## Freeze-out of Umklapp resistivity: limits and scaling

### Premises

Consider a monovalent cubic metal with a spherical Fermi surface of radius $k_F$. An electron scattered through $\mathbf K=\mathbf k'-\mathbf k$ exchanges a phonon of reduced wavevector $\mathbf q$, with $\mathbf K=\mathbf q+\mathbf G$. Umklapp processes have $\mathbf G\neq0$. The phonons stay in equilibrium, and all three branches share one sound speed, $\omega=sq$. The screened ion potential has a Fourier integral $v$ (energy times volume), assumed independent of $K$. The electron distribution is a rigidly displaced Fermi sphere.

For a phonon of energy $\hbar\omega$ with occupation $n=1/(e^{\hbar\omega/k_BT}-1)$, the electron factor for absorption is

$$\int f(E)\,[1-f(E+\hbar\omega)]\,dE=\hbar\omega\,(n+1).$$

Multiplied by $n$ it gives $\hbar\omega\,n(n+1)$, and emission gives the same. With the one-phonon amplitude $\hbar|\mathbf K\cdot\mathbf e_j|^2/(2M\omega_j)$ for ion mass $M$, the two processes add up to the weight

$$S(\mathbf K)=\frac{\hbar^2}{Mk_BT}\sum_j|\mathbf K\cdot\mathbf e_j|^2n_j(n_j+1)=\frac{\hbar^2K^2}{Mk_BT}\,n(n+1),$$

where the last form uses the common speed. Averaging the golden-rule momentum-loss rate over the sphere, with electron mass $m$, gives

$$\rho=\frac{m^2v^2}{16\pi^2e^2\hbar^3k_F^3}\int_{K<2k_F}d^3K\;K\,S(\mathbf K).$$

### The gap and the dimensionless groups

If $2k_F<G$ for the shortest reciprocal vectors, the smallest Umklapp phonon has

$$q_{\min}=G-2k_F .$$

For bcc with cube edge $a$, $k_F=(6\pi^2)^{1/3}/a$ and $G=\sqrt2\,(2\pi/a)$, so $q_{\min}=$ 0.174 $(2\pi/a)$. For fcc, $k_F=(12\pi^2)^{1/3}/a$ and $G=\sqrt3\,(2\pi/a)$, so $q_{\min}=$ 0.169 $(2\pi/a)$.

Two dimensionless groups control the problem:

$$t=\frac{T}{T_U},\quad k_BT_U=\hbar s q_{\min},\qquad \delta=\frac{q_{\min}}{G}.$$

Let $Z$ be the number of shortest vectors ($Z=12$ for bcc). Around each one, take the pocket $q<G/2$, in which $\mathbf K$ is closer to that vector than to any other. At fixed $q$, $d^3K=(2\pi q/G)\,dq\,K\,dK$, with $K$ running from $G-q$ to $2k_F$. Setting $u=q/G$,

$$\rho_U=\rho_0\frac{J}{t},\qquad J=\int_\delta^{1/2}\frac{u\,g(u)}{4\sinh^2(u/2\delta t)}\,du,\qquad g(u)=(1-\delta)^5-(1-u)^5,$$

$$\rho_0=\frac{Zm^2v^2G^2}{5\pi e^2\hbar^2Ms\,\delta(1-\delta)^3}.$$

For bcc, Umklapp processes outside the pockets have $q\ge G/2$, and for $t\to0$ they are smaller by the factor $\exp[-(1/2\delta-1)/t]$, up to powers of $t$.

### Low temperature: $t\ll1$

Put $u=\delta(1+tw)$. Then $n(n+1)\to e^{-1/t}e^{-w}$, and

$$g=5(1-\delta)^4\delta tw-10(1-\delta)^3(\delta tw)^2+\dots$$

Integrating over $w$ gives

$$J=5\delta^3(1-\delta)^4t^2e^{-1/t}\left[1+c\,t+O(t^2)\right],\qquad c=2-\frac{4\delta}{1-\delta}.$$

One power of $t$ comes from the depth below the surface $K=2k_F$ and one from the spread along it. The factor $1/T$ in $S$ removes one of them, so

$$\boxed{\rho_U\simeq\frac{2Zm^2v^2k_Fq_{\min}}{\pi e^2\hbar^3Ms^2G}\,k_BT\,\exp\left(-\frac{\hbar s q_{\min}}{k_BT}\right)}$$

For bcc, $c=$ 1.44.

### High temperature: $k_BT\gg\hbar sG$

With $1/(4\sinh^2(x/2))=1/x^2-1/12+\dots$,

$$\frac{\rho_U}{\rho_0}=\delta^2I_-\,t\left[1-\frac{t_h^2}{t^2}+\dots\right],\qquad t_h^2=\frac{I_+}{12\,\delta^2I_-},$$

where $I_\mp=\int_\delta^{1/2}u^{\mp1}g(u)\,du$. The pocket resistivity is linear in $T$. Its first correction equals the leading term at $t_h$, which for bcc is 0.802.

$t=T/T_U$ is varied in the plot, which compares the pocket resistivity $\rho_U/\rho_0$ with its leading exponential and linear laws at the fixed bcc value $\delta=$ 0.123. The full integral approaches the exponential law at small $t$ and the linear law at large $t$. Well below $t_h$ it lies orders of magnitude under the linear law: the Umklapp processes freeze out.

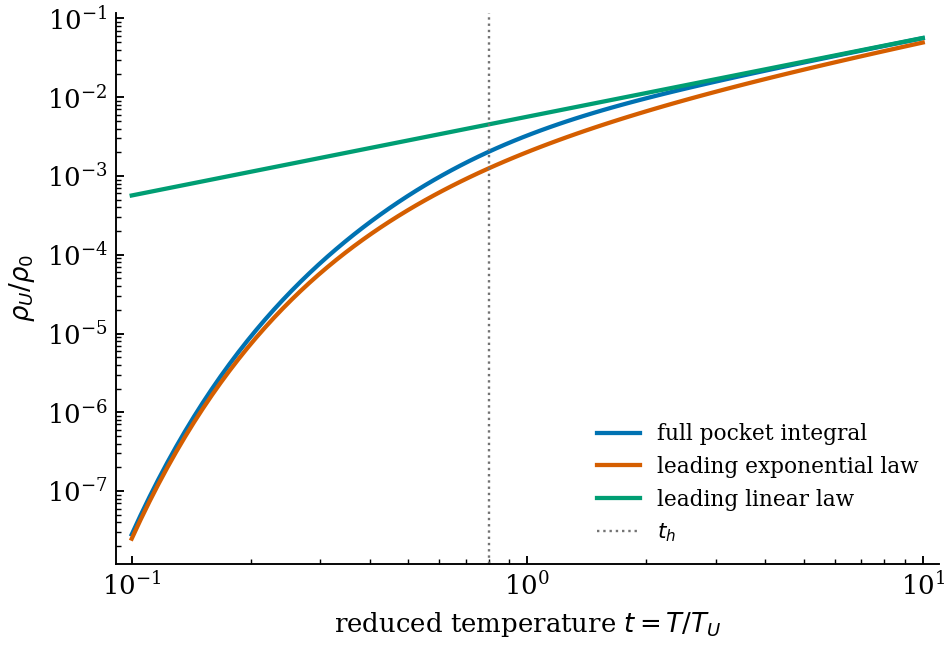

### Small gap: $\delta\ll1$

Let $\delta\ll1$ and $k_BT\ll\hbar sG$, with $t$ arbitrary. Then $g\simeq5(u-\delta)$, and the upper limit may go to infinity. Integration by parts gives

$$J\simeq5\delta^3t^3P(1/t),\qquad P(\epsilon)=2\,\mathrm{Li}_2(e^{-\epsilon})-\epsilon\ln(1-e^{-\epsilon}).$$

The limits are

$$P\to(\epsilon+2)e^{-\epsilon}\quad(\epsilon\gg1),\qquad P\to\frac{\pi^2}{3}-\epsilon\,(2-\ln\epsilon)\quad(\epsilon\ll1).$$

The first reproduces the exponential law with $c\to2$. The second gives, when the sphere touches the plane that bisects $\mathbf G$ ($2k_F=G$),

$$\rho_U\to\frac{\pi Zm^2v^2}{3e^2\hbar^2Ms}\left(\frac{k_BT}{\hbar s}\right)^2 .$$

If $2k_F>G$, $\mathbf K=\mathbf G$ lies inside the allowed sphere and phonons with $q\to0$ take part in Umklapp scattering: there is no gap. For $2k_F-G\ll G$ and $k_BT\ll\hbar s(2k_F-G)$ whole shells of $q$ replace half shells, which doubles this $T^2$ coefficient.

A separate $T^2$ window above $T_U$ requires $t_h\gg1$. For bcc $t_h<1$, so the window is absent.

### Crossover to normal scattering

For normal processes $\mathbf K=\mathbf q$. At low $T$, $\int d^3K\,K^3n(n+1)=480\pi\,\zeta(5)(k_BT/\hbar s)^6$, hence $\rho_N\propto T^5$ and

$$\frac{\rho_U}{\rho_N}=\frac{ZJ}{1200\,\zeta(5)\,\delta^6t^6}\simeq\frac{Z(1-\delta)^4}{240\,\zeta(5)\,\delta^3}\,\frac{e^{-1/t}}{t^4}(1+ct).$$

For bcc the low-temperature root of $\rho_U=\rho_N$ is $t_\times=$ 0.0761. Below it the ratio falls as $T$ falls, and normal scattering dominates.

### Numbers for a soft metal with the Rb ion mass

Take a bcc model metal with the ion mass of Rb, 85.47 amu, an assumed cube edge of 0.56 nm and an assumed common sound speed of 1000 m/s. Then

- $q_{\min}=$ 1.95 nm$^{-1}$ and $\delta=$ 0.123;
- $T_U=$ 14.9 K;
- $T_\times=t_\times T_U=$ 1.13 K;
- $t_hT_U=$ 11.9 K.

The next table evaluates the pocket integral. The last two columns divide it by the leading exponential law and by the leading linear law.

| $T$ (K) | $t$ | $\rho_U/\rho_0$ | ratio to exponential law | ratio to linear law |
|---|---|---|---|---|
| 1 | 0.0672 | 1.40 × 10⁻¹⁰ | 1.09 | 3.67 × 10⁻⁷ |
| 2 | 0.134 | 5.08 × 10⁻⁷ | 1.17 | 6.67 × 10⁻⁴ |
| 5 | 0.336 | 1.30 × 10⁻⁴ | 1.38 | 0.0682 |
| 50 | 3.36 | 0.0180 | 1.32 | 0.946 |

To isolate the effect of lower phonon frequencies, change the ion mass alone, to the 39.1 amu of K, keeping $a$, $v$ and the force constants. Then $s\propto M^{-1/2}$ and $Ms^2$ is fixed. The lighter model has $T_U=$ 22.0 K. In the boxed law the mass now enters through the exponent alone, so

$$\frac{\rho_U^{\rm heavy}}{\rho_U^{\rm light}}\simeq\exp\left(\frac{T_U^{\rm light}-T_U^{\rm heavy}}{T}\right).$$

At 2 K this is 35.1, while the full pocket integrals give 36.7. In the linear regime the leading term depends on $M$ and $s$ through $Ms^2$, and the ratio tends to 1. A larger ion mass at fixed force constants thus shifts the freeze-out to lower temperature without changing the leading high-temperature resistivity.